# sl(2) algebraisation of one-dimensional quasi-exactly solvable operators

A Schrödinger operator is called *quasi-exactly solvable* if it maps a known finite-dimensional space of admissible wavefunctions into itself, so that part of its spectrum is the spectrum of a finite matrix. We build such operators in three moves: find first-order operators that preserve a space of polynomials, combine them into a second-order operator, and bring that operator to Schrödinger form. A suitable choice with a cubic leading coefficient then gives the Lamé potential, and with it the band edges of a model soliton lattice of the trans-polyacetylene kind.

## Premises and conventions

- $n$ is a fixed non-negative integer. $\mathcal P_n$ is the space of polynomials in $z$ of degree at most $n$, with basis $1,z,\dots,z^n$ and dimension $n+1$.
- $D=d/dz$. A prime is a derivative with respect to $z$, and a subscript $x$ is a derivative with respect to $x$.
- $[X,Y]=XY-YX$ and $\{X,Y\}=XY+YX$.
- Schrödinger form means $H=-\partial_x^2+V(x)$, with dimensionless coordinate $x$ and eigenvalue $E$. Units enter in the illustration.
- The coefficients of all differential operators in $z$ are real.

A differential operator that annihilates every monomial is zero, since applying it to $1,z,z^2,\dots$ in turn shows that each of its coefficients vanishes. Operator identities can therefore be proved on $z^k$ with general $k$.

## Step 1. Three operators that preserve the polynomials

Define

$$J_+=z^2D-nz,\qquad J_0=zD-\frac n2,\qquad J_-=D. \tag{1}$$

On a monomial they give

$$J_+z^k=(k-n)z^{k+1},\qquad J_0z^k=\Big(k-\frac n2\Big)z^k,\qquad J_-z^k=kz^{k-1}. \tag{2}$$

The raising operator annihilates $z^n$, and the lowering operator annihilates $1$. Hence all three map $\mathcal P_n$ into itself, and so does every sum of products of them.

Since $J_\pm$ shifts the eigenvalue of $J_0$ by $\pm1$, we have $[J_0,J_\pm]=\pm J_\pm$. Applying (2) twice gives

$$J_+J_-z^k=k(k-1-n)z^k,\qquad J_-J_+z^k=(k-n)(k+1)z^k.$$

The difference of the two coefficients is $n-2k$, and half their sum is $k^2-nk-n/2$. Therefore

$$[J_0,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=-2J_0,\qquad J_0^2-\tfrac12\{J_+,J_-\}=\frac{n(n+2)}4. \tag{3}$$

The commutators are those of the Lie algebra sl(2). The last relation gives its Casimir operator the value $j(j+1)$ with $j=n/2$.

## Step 2. The general quadratic element

There are nine ordered products of two generators. The commutators in (3) turn the three antisymmetric combinations into linear terms. The Casimir relation expresses $\{J_+,J_-\}$ through $J_0^2$ and a constant. Five products remain, so the general element of degree at most two can be written

$$\begin{aligned}-T={}&p_4J_+^2+\frac{p_3}2\{J_+,J_0\}+p_2J_0^2+\frac{p_1}2\{J_0,J_-\}+p_0J_-^2\\&+q_2J_++q_1J_0+q_0J_-+r,\end{aligned} \tag{4}$$

with nine real constants. The minus sign on the left is chosen so that $T$ becomes an operator with kinetic term $-\partial_x^2$.

Multiplying out (1) with the product rule gives

$$\begin{aligned}
J_+^2&=z^4D^2-2(n-1)z^3D+n(n-1)z^2,\\
\tfrac12\{J_+,J_0\}&=z^3D^2-\tfrac32(n-1)z^2D+\tfrac12n(n-1)z,\\
J_0^2&=z^2D^2-(n-1)zD+\tfrac14n^2,\\
\tfrac12\{J_0,J_-\}&=zD^2-\tfrac12(n-1)D,\\
J_-^2&=D^2.
\end{aligned}$$

Compare each line with the pattern

$$PD^2-\tfrac12(n-1)P'D+\tfrac1{12}n(n-1)P''$$

for $P=z^4,z^3,z^2,z,1$. Four lines match it. The line for $J_0^2$ exceeds it by the constant $n^2/4-n(n-1)/6=n(n+2)/12$. In the same way the three generators match $QD-nQ'/2$ for $Q=z^2,z,1$. Both patterns are linear in their polynomial, so we collect the constants into

$$P=\sum_{i=0}^4p_iz^i,\qquad Q=\sum_{i=0}^2q_iz^i,\qquad R=r+\frac{n(n+2)}{12}p_2,$$

and obtain

$$-T=PD^2+\Big[Q-\frac{n-1}2P'\Big]D+C,\qquad C=R-\frac n2Q'+\frac{n(n-1)}{12}P''. \tag{5}$$

Here $P$ is any real polynomial of degree at most four, $Q$ is any real polynomial of degree at most two, and $R$ is any real constant.

## Step 3. The finite matrix

Apply (5) to $z^k$ and sort by powers of $z$:

$$\begin{aligned}-Tz^k={}&p_4(k-n)(k-n+1)\,z^{k+2}\\
&+(k-n)\Big[p_3\Big(k-\frac{n-1}2\Big)+q_2\Big]z^{k+1}\\
&+\Big[p_2\Big(k(k-n)+\frac{n(n-1)}6\Big)+q_1\Big(k-\frac n2\Big)+R\Big]z^k\\
&+k\Big[p_1\Big(k-\frac{n+1}2\Big)+q_0\Big]z^{k-1}+p_0k(k-1)\,z^{k-2}.\end{aligned} \tag{6}$$

For $0\le k\le n$, each term that would leave $\mathcal P_n$ has a vanishing coefficient. Writing

$$Tz^k=\sum_{i=0}^nM_{ik}z^i,\qquad k=0,\dots,n,$$

defines an $(n+1)\times(n+1)$ matrix $M$ with at most five non-zero diagonals. A polynomial $u=\sum_ku_kz^k$ in $\mathcal P_n$ satisfies $Tu=Eu$ when its coefficient vector is an eigenvector of $M$ with eigenvalue $E$.

For $n\ge2$ the converse holds too: every operator of order at most two with polynomial coefficients that preserves $\mathcal P_n$ has the form (5). To see this, group its terms $z^iD^l$ by the value of $\nu=i-l\ge-2$. Each group sends $z^k$ to $f_\nu(k)z^{k+\nu}$, where $f_\nu$ is a polynomial of degree at most two. Different groups produce different powers, so each must preserve $\mathcal P_n$ by itself.

- For $\nu\ge3$, $f_\nu$ must vanish at $k=n,n-1,n-2$, and is therefore zero.
- $f_2$ must vanish at $k=n$ and $k=n-1$, and $f_1$ at $k=n$.
- $f_0$ is unrestricted.
- $f_{-1}$ vanishes at $k=0$, and $f_{-2}$ at $k=0$ and $k=1$.

These conditions leave $1+2+3+2+1=9$ free constants, and the five coefficients in (6) run through all the polynomials that satisfy them.

## Step 4. Change of variable

From here on we work on an open interval of $z$ on which $P>0$. Define

$$x=\int^z\frac{d\zeta}{\sqrt{P(\zeta)}}. \tag{7}$$

The integrand is positive, so $x$ increases with $z$ and the inverse function $z(x)$ exists. The chain rule gives

$$\partial_x=\sqrt P\,D,\qquad \partial_x^2=PD^2+\tfrac12P'D.$$

Replacing $PD^2$ in (5) by $\partial_x^2-\tfrac12P'D$ changes the coefficient of $D$ to $Q-nP'/2$. Hence

$$-T=\partial_x^2+2W\partial_x+C,\qquad W=\frac{Q-nP'/2}{2\sqrt P}. \tag{8}$$

The second derivative now has a constant coefficient, and a first derivative remains to be removed.

## Step 5. The gauge factor

Choose a function $\mu$ with $\mu_x/\mu=W$. In terms of $z$ this condition and its solution read

$$\frac{\mu'}{\mu}=\frac{Q}{2P}-\frac{nP'}{4P},\qquad \mu=P^{-n/4}\exp\int^z\frac{Q}{2P}\,d\zeta, \tag{9}$$

up to a constant factor. For any twice differentiable $u$,

$$(\mu u)_{xx}=\mu\,(u_{xx}+2Wu_x)+\mu_{xx}u.$$

By (8) the bracket equals $-Tu-Cu$. Solving for $\mu Tu$ gives

$$\mu\,Tu=H(\mu u),\qquad H=-\partial_x^2+V,\qquad V=\frac{\mu_{xx}}{\mu}-C. \tag{10}$$

To write $V$ through $P$, $Q$ and $R$, use $\mu_{xx}/\mu=W_x+W^2$ with

$$W_x=\sqrt P\,W'=\frac{Q'}2-\frac{nP''}4-\frac{(Q-nP'/2)P'}{4P},\qquad W^2=\frac{(Q-nP'/2)^2}{4P}.$$

After subtraction of $C$, the coefficient of $P''$ is $-n/4-n(n-1)/12=-n(n+2)/12$, and that of $Q'$ is $(n+1)/2$. The terms over $4P$ add up to $Q^2-(n+1)QP'+n(n+2)P'^2/4$. Thus

$$V=\frac{n(n+2)}{12}\Big(\frac{3P'^2}{4P}-P''\Big)+\frac{n+1}4\Big(2Q'-\frac{QP'}P\Big)+\frac{Q^2}{4P}-R, \tag{11}$$

evaluated at $z=z(x)$. By (10), each eigenvector of $M$ gives a solution of $H\psi=E\psi$:

$$\psi(x)=\mu\,\sum_{k=0}^nu_k\,z(x)^k. \tag{12}$$

## Step 6. From solutions to levels

A solution of the differential equation is a level if it also satisfies the boundary conditions. This needs one more premise.

**Admissibility.** $H$ is self-adjoint on a given range of $x$ with given boundary conditions, the $n+1$ functions $\chi_k=\mu z^k$ lie in its domain, and (10) holds for them throughout that range.

The $\chi_k$ are real and linearly independent, so their overlap matrix $G_{ik}=\int\chi_i\chi_k\,dx$ is symmetric and positive definite. Equation (10) gives $H\chi_k=\sum_lM_{lk}\chi_l$, and therefore

$$\int\chi_i\,H\chi_k\,dx=(GM)_{ik}.$$

Self-adjointness makes $GM$ symmetric. Then $G^{1/2}MG^{-1/2}=G^{-1/2}(GM)G^{-1/2}$ is real and symmetric as well. Being similar to this matrix, $M$ has real eigenvalues and a full set of eigenvectors.

> **Result.** Let $P>0$ on an interval, $\deg P\le4$ and $\deg Q\le2$. The change of variable (7) and the gauge factor (9) turn the quadratic sl(2) element (5) into a Schrödinger operator with potential (11). Under the admissibility premise, the eigenvalues of the $(n+1)\times(n+1)$ matrix $M$ defined by (6) are $n+1$ of its levels, counted with multiplicity, and (12) gives their wavefunctions.

The premise cannot be dropped. Take $P=1$, $Q=2\kappa z$ and $R=n\kappa$ with $\kappa=\pm1$, on the whole line. Then $z=x$, $\mu=e^{\kappa x^2/2}$ and $V=x^2+\kappa$. The matrix $M$ is triangular, with eigenvalues $-2\kappa k$ for $k=0,\dots,n$. For $\kappa=-1$ the functions (12) are square integrable, and $0,2,\dots,2n$ are oscillator levels. For $\kappa=+1$ they grow at infinity, and $0,-2,\dots,-2n$ are not levels, since they lie below the minimum of $V$.

## Step 7. Cubic P and the Lamé potential

### The variable

Let $\operatorname{sn}$, $\operatorname{cn}$ and $\operatorname{dn}$ be the Jacobi elliptic functions of $x$ with parameter $m$, the square of the modulus, where $0<m<1$. Let $K=K(m)$ be the complete elliptic integral of the first kind. We use

$$\operatorname{sn}_x=\operatorname{cn}\operatorname{dn},\qquad \operatorname{cn}_x=-\operatorname{sn}\operatorname{dn},\qquad \operatorname{dn}_x=-m\operatorname{sn}\operatorname{cn},$$

together with $\operatorname{cn}^2=1-\operatorname{sn}^2$ and $\operatorname{dn}^2=1-m\operatorname{sn}^2$. The function $\operatorname{sn}$ is odd and the other two are even. A shift of $x$ by twice $K$ reverses the signs of $\operatorname{sn}$ and $\operatorname{cn}$ and leaves $\operatorname{dn}$ unchanged.

For $z=\operatorname{sn}^2x$ we have $z_x=2\operatorname{sn}\operatorname{cn}\operatorname{dn}$. So (7), on $0<z<1$ and $0<x<K$, is solved by this $z(x)$ for the cubic

$$P=4z(1-z)(1-mz)=4z-4(1+m)z^2+4mz^3. \tag{13}$$

### The gauge factor and the potential

Choose

$$\mu=\operatorname{sn}^a\operatorname{cn}^b\operatorname{dn}^c=z^{a/2}(1-z)^{b/2}(1-mz)^{c/2},$$

where each of $a,b,c$ is 0 or 1. We call the triple $(a,b,c)$ a sector and put $s=a+b+c$. Equation (9) then requires $Q=nP'/2+2P\mu'/\mu$. The poles of $\mu'/\mu$ lie at the zeros of $P$ and cancel against them, so $Q$ is a polynomial of degree at most two, with

$$q_0=2n+4a,\qquad q_1=-4(n+a+b)-4m(n+a+c),\qquad q_2=m(6n+4s). \tag{14}$$

Differentiating the Jacobi functions twice gives

$$\frac{\operatorname{sn}_{xx}}{\operatorname{sn}}=2mz-1-m,\qquad \frac{\operatorname{cn}_{xx}}{\operatorname{cn}}=2mz-1,\qquad \frac{\operatorname{dn}_{xx}}{\operatorname{dn}}=2mz-m.$$

In $\mu_{xx}/\mu$ these appear with weights $a$, $b$ and $c$. The product rule adds the cross terms $-2ab(1-mz)-2acm(1-z)+2bcmz$. Because $a^2=a$, $b^2=b$ and $c^2=c$, the sum is

$$\frac{\mu_{xx}}\mu=ms(s+1)z-(a+b)^2-m(a+c)^2.$$

The constant $R$ sets the zero of energy, and we take

$$R=-(n+a+b)^2-m(n+a+c)^2-\tfrac13n(n+2)(1+m). \tag{15}$$

Inserting (13), (14) and (15) into the definition of $C$ in (5) gives

$$C=-2mn(2n+2s+1)z-(a+b)^2-m(a+c)^2.$$

The constant terms cancel in $V=\mu_{xx}/\mu-C$. The coefficient of $mz$ is $s(s+1)+2n(2n+2s+1)=(2n+s)(2n+s+1)$. We have arrived at the Lamé operator

$$H_\ell=-\partial_x^2+\ell(\ell+1)\,m\operatorname{sn}^2x,\qquad \ell=2n+s. \tag{16}$$

Since $p_4=p_0=0$, the matrix is tridiagonal. With the same coefficients, (6) becomes

$$\begin{aligned}Tz^k={}&2m(n-k)(2n+2k+2s+1)\,z^{k+1}\\&+\big[(2k+a+b)^2+m(2k+a+c)^2\big]z^k-2k(2k+2a-1)\,z^{k-1}.\end{aligned} \tag{17}$$

### Admissibility and counting

Relation (10) was derived for $0<x<K$. For $u=z^k$ both of its sides are polynomials in $\operatorname{sn}$, $\operatorname{cn}$ and $\operatorname{dn}$, which are analytic on the real line, so it holds for all real $x$. The functions $\mu z^k$ are smooth and periodic over a length of four times $K$. The operator $H_\ell$ has a bounded real potential and is self-adjoint with periodic boundary conditions on that length. The admissibility premise is therefore met.

Fix an integer $\ell\ge1$. Every sector for which $n=(\ell-s)/2$ is a non-negative integer contributes $n+1$ levels.

- For even $\ell$, the sector with $s=0$ gives $\ell/2+1$ levels, and the three sectors with $s=2$ give $\ell/2$ each.
- For odd $\ell$, the three sectors with $s=1$ give $(\ell+1)/2$ each, and the sector with $s=3$ gives $(\ell-1)/2$.

In both cases the total is $2\ell+1$. A sector has parity $(-1)^a$ and acquires the sign $(-1)^{a+b}$ under a shift by twice $K$. At fixed $\ell$ no two sectors share both signs, so different sectors are orthogonal and the $2\ell+1$ functions are independent. They are called the Lamé polynomials.

Their place in the spectrum on the whole line is given by Ince's theorem. For integer $\ell\ge1$ and $0<m<1$, the spectrum of $H_\ell$ consists of $\ell$ finite bands and one semi-infinite band, and the $2\ell+1$ band edges are the energies of the Lamé polynomials.

### The cases ℓ = 1 and ℓ = 2

For $n=0$, equation (17) gives $E=(a+b)^2+m(a+c)^2$. At $\ell=1$ the functions $\operatorname{dn}$, $\operatorname{cn}$ and $\operatorname{sn}$ thus have the energies $m$, $1$ and $1+m$, and

$$\operatorname{spec}H_1=[m,1]\cup[1+m,\infty). \tag{18}$$

At $\ell=2$ the functions $\operatorname{cn}\operatorname{dn}$, $\operatorname{sn}\operatorname{dn}$ and $\operatorname{sn}\operatorname{cn}$ have the energies $1+m$, $1+4m$ and $4+m$. The sector $(0,0,0)$ has $n=1$, and in the basis $1,z$ its matrix is

$$M=\begin{pmatrix}0&-2\\6m&4(1+m)\end{pmatrix}.$$

The characteristic equation $E^2-4(1+m)E+12m=0$ and the first row of the eigenvector equation give

$$E_\pm=2(1+m)\pm2\rho,\qquad \rho=\sqrt{1-m+m^2},\qquad \psi_\pm=1-\tfrac12E_\pm\operatorname{sn}^2x.$$

From $4\rho^2-(1+m)^2=3(1-m)^2>0$ we get $E_-<1+m$, and from $4\rho^2-(2-m)^2=3m^2>0$ we get $E_+>4+m$. The bands of $H_2$ are therefore $[E_-,1+m]$, $[1+4m,4+m]$ and $[E_+,\infty)$.

## Numerical illustration: a soliton lattice in a model of trans-polyacetylene

### The model

We model the chain by independent electrons with a two-component wavefunction, a velocity $v$ and a static gap field $\Delta(y)$. The field represents the bond alternation at position $y$ along the chain, and its two signs represent the two alternation patterns. For each spin direction the Hamiltonian is

$$h=\begin{pmatrix}0&-\hbar v\,\partial_y+\Delta\\ \hbar v\,\partial_y+\Delta&0\end{pmatrix},$$

with energies $\varepsilon$. As a premise of the model we prescribe the profile

$$\Delta=\varepsilon_0\,\varphi(x),\qquad \varphi=-\frac{\operatorname{dn}_x}{\operatorname{dn}}=\frac{m\operatorname{sn}\operatorname{cn}}{\operatorname{dn}},\qquad x=\frac y\xi,\qquad \varepsilon_0=\frac{\hbar v}\xi.$$

The field changes sign at every multiple of $K$, and we call each sign change a soliton. Neighbouring solitons are a distance $d=K(m)\,\xi$ apart. As $m\to1$ the spacing diverges and $\varphi\to\tanh x$, so $\xi$ is the width of an isolated soliton.

### Reduction to the Lamé operator

Put $A=\partial_x+\varphi$, with adjoint $A^\dagger=-\partial_x+\varphi$. The square of $h$ is diagonal:

$$h^2=\varepsilon_0^2\begin{pmatrix}A^\dagger A&0\\0&AA^\dagger\end{pmatrix},\qquad A^\dagger A=-\partial_x^2+\varphi^2-\varphi_x,\qquad AA^\dagger=-\partial_x^2+\varphi^2+\varphi_x.$$

The definition of $\varphi$ gives $\varphi^2-\varphi_x=\operatorname{dn}_{xx}/\operatorname{dn}=2m\operatorname{sn}^2x-m$, so $A^\dagger A=H_1-m$. The identity $\operatorname{dn}(x+K)=\sqrt{1-m}/\operatorname{dn}x$ implies $\varphi(x+K)=-\varphi(x)$. Hence $AA^\dagger$ is $A^\dagger A$ shifted by $K$ and has the same spectrum.

The matrix $\operatorname{diag}(1,-1)$ anticommutes with $h$, so the spectrum of $h$ is symmetric about zero. It consists of the values $\varepsilon=\pm\varepsilon_0\sqrt{E-m}$, with $E$ running through (18). The allowed energies are

$$|\varepsilon|\le\varepsilon_1=\varepsilon_0\sqrt{1-m}\qquad\text{and}\qquad|\varepsilon|\ge\varepsilon_0. \tag{19}$$

These are a central band, a valence band below it and a conduction band above it. By Bloch's theorem, the lowest band of each block of $h^2$ holds one state per period $2d$. There are two blocks and two solitons per period, so the central band holds one state per soliton for each spin direction.

The two gaps can be read from the profile. Writing $\varphi^2=2-m-\operatorname{dn}^2-(1-m)/\operatorname{dn}^2$ shows that $\varphi^2$ is largest at $\operatorname{dn}^2=\sqrt{1-m}$, where it equals $(1-\sqrt{1-m})^2$. The peak value of $|\Delta|$ is therefore $\varepsilon_0-\varepsilon_1$, which is the width of each gap in (19).

### Numbers

Take the assumed model parameters $\hbar v$ = 0.6 eV nm and $\xi$ = 0.8 nm, and a soliton spacing $d$ = 2 nm. The results below belong to this model. The energy scale is $\varepsilon_0$ = 0.750 eV. The condition $K(m)=d/\xi$ = 2.50 gives $m$ = 0.8819. The three sectors of $\ell=1$ each have $n=0$ and yield:

| Sector $(a,b,c)$ | Wavefunction | Lamé energy $E$ | Electron energy $\varepsilon$ (eV) | Position in the spectrum |
|---|---|---|---|---|
| $(0,0,1)$ | $\operatorname{dn}x$ | 0.8819 | 0 | middle of the central band |
| $(0,1,0)$ | $\operatorname{cn}x$ | 1 | ±0.258 | edges of the central band |
| $(1,0,0)$ | $\operatorname{sn}x$ | 1.882 | ±0.750 | conduction and valence band edges |

The central band of the model lattice is 0.516 eV wide. It is separated from the valence band and from the conduction band by gaps of 0.492 eV each, equal to the peak value of the gap field.

The energy widths of the central band, $2\varepsilon_1$, and of each gap, $\varepsilon_0-\varepsilon_1$, are plotted against the soliton spacing $d$ at fixed $\hbar v$ = 0.6 eV nm and $\xi$ = 0.8 nm, with $m$ found from $K(m)=d/\xi$ and the example $d$ = 2 nm marked. As the solitons move apart, the central band narrows towards a single level at zero energy, and each gap widens towards $\varepsilon_0$ = 0.750 eV.

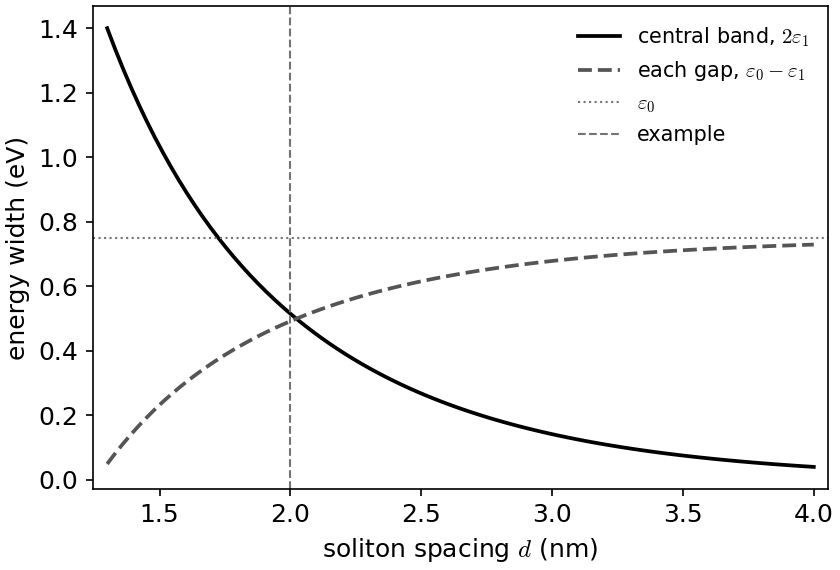

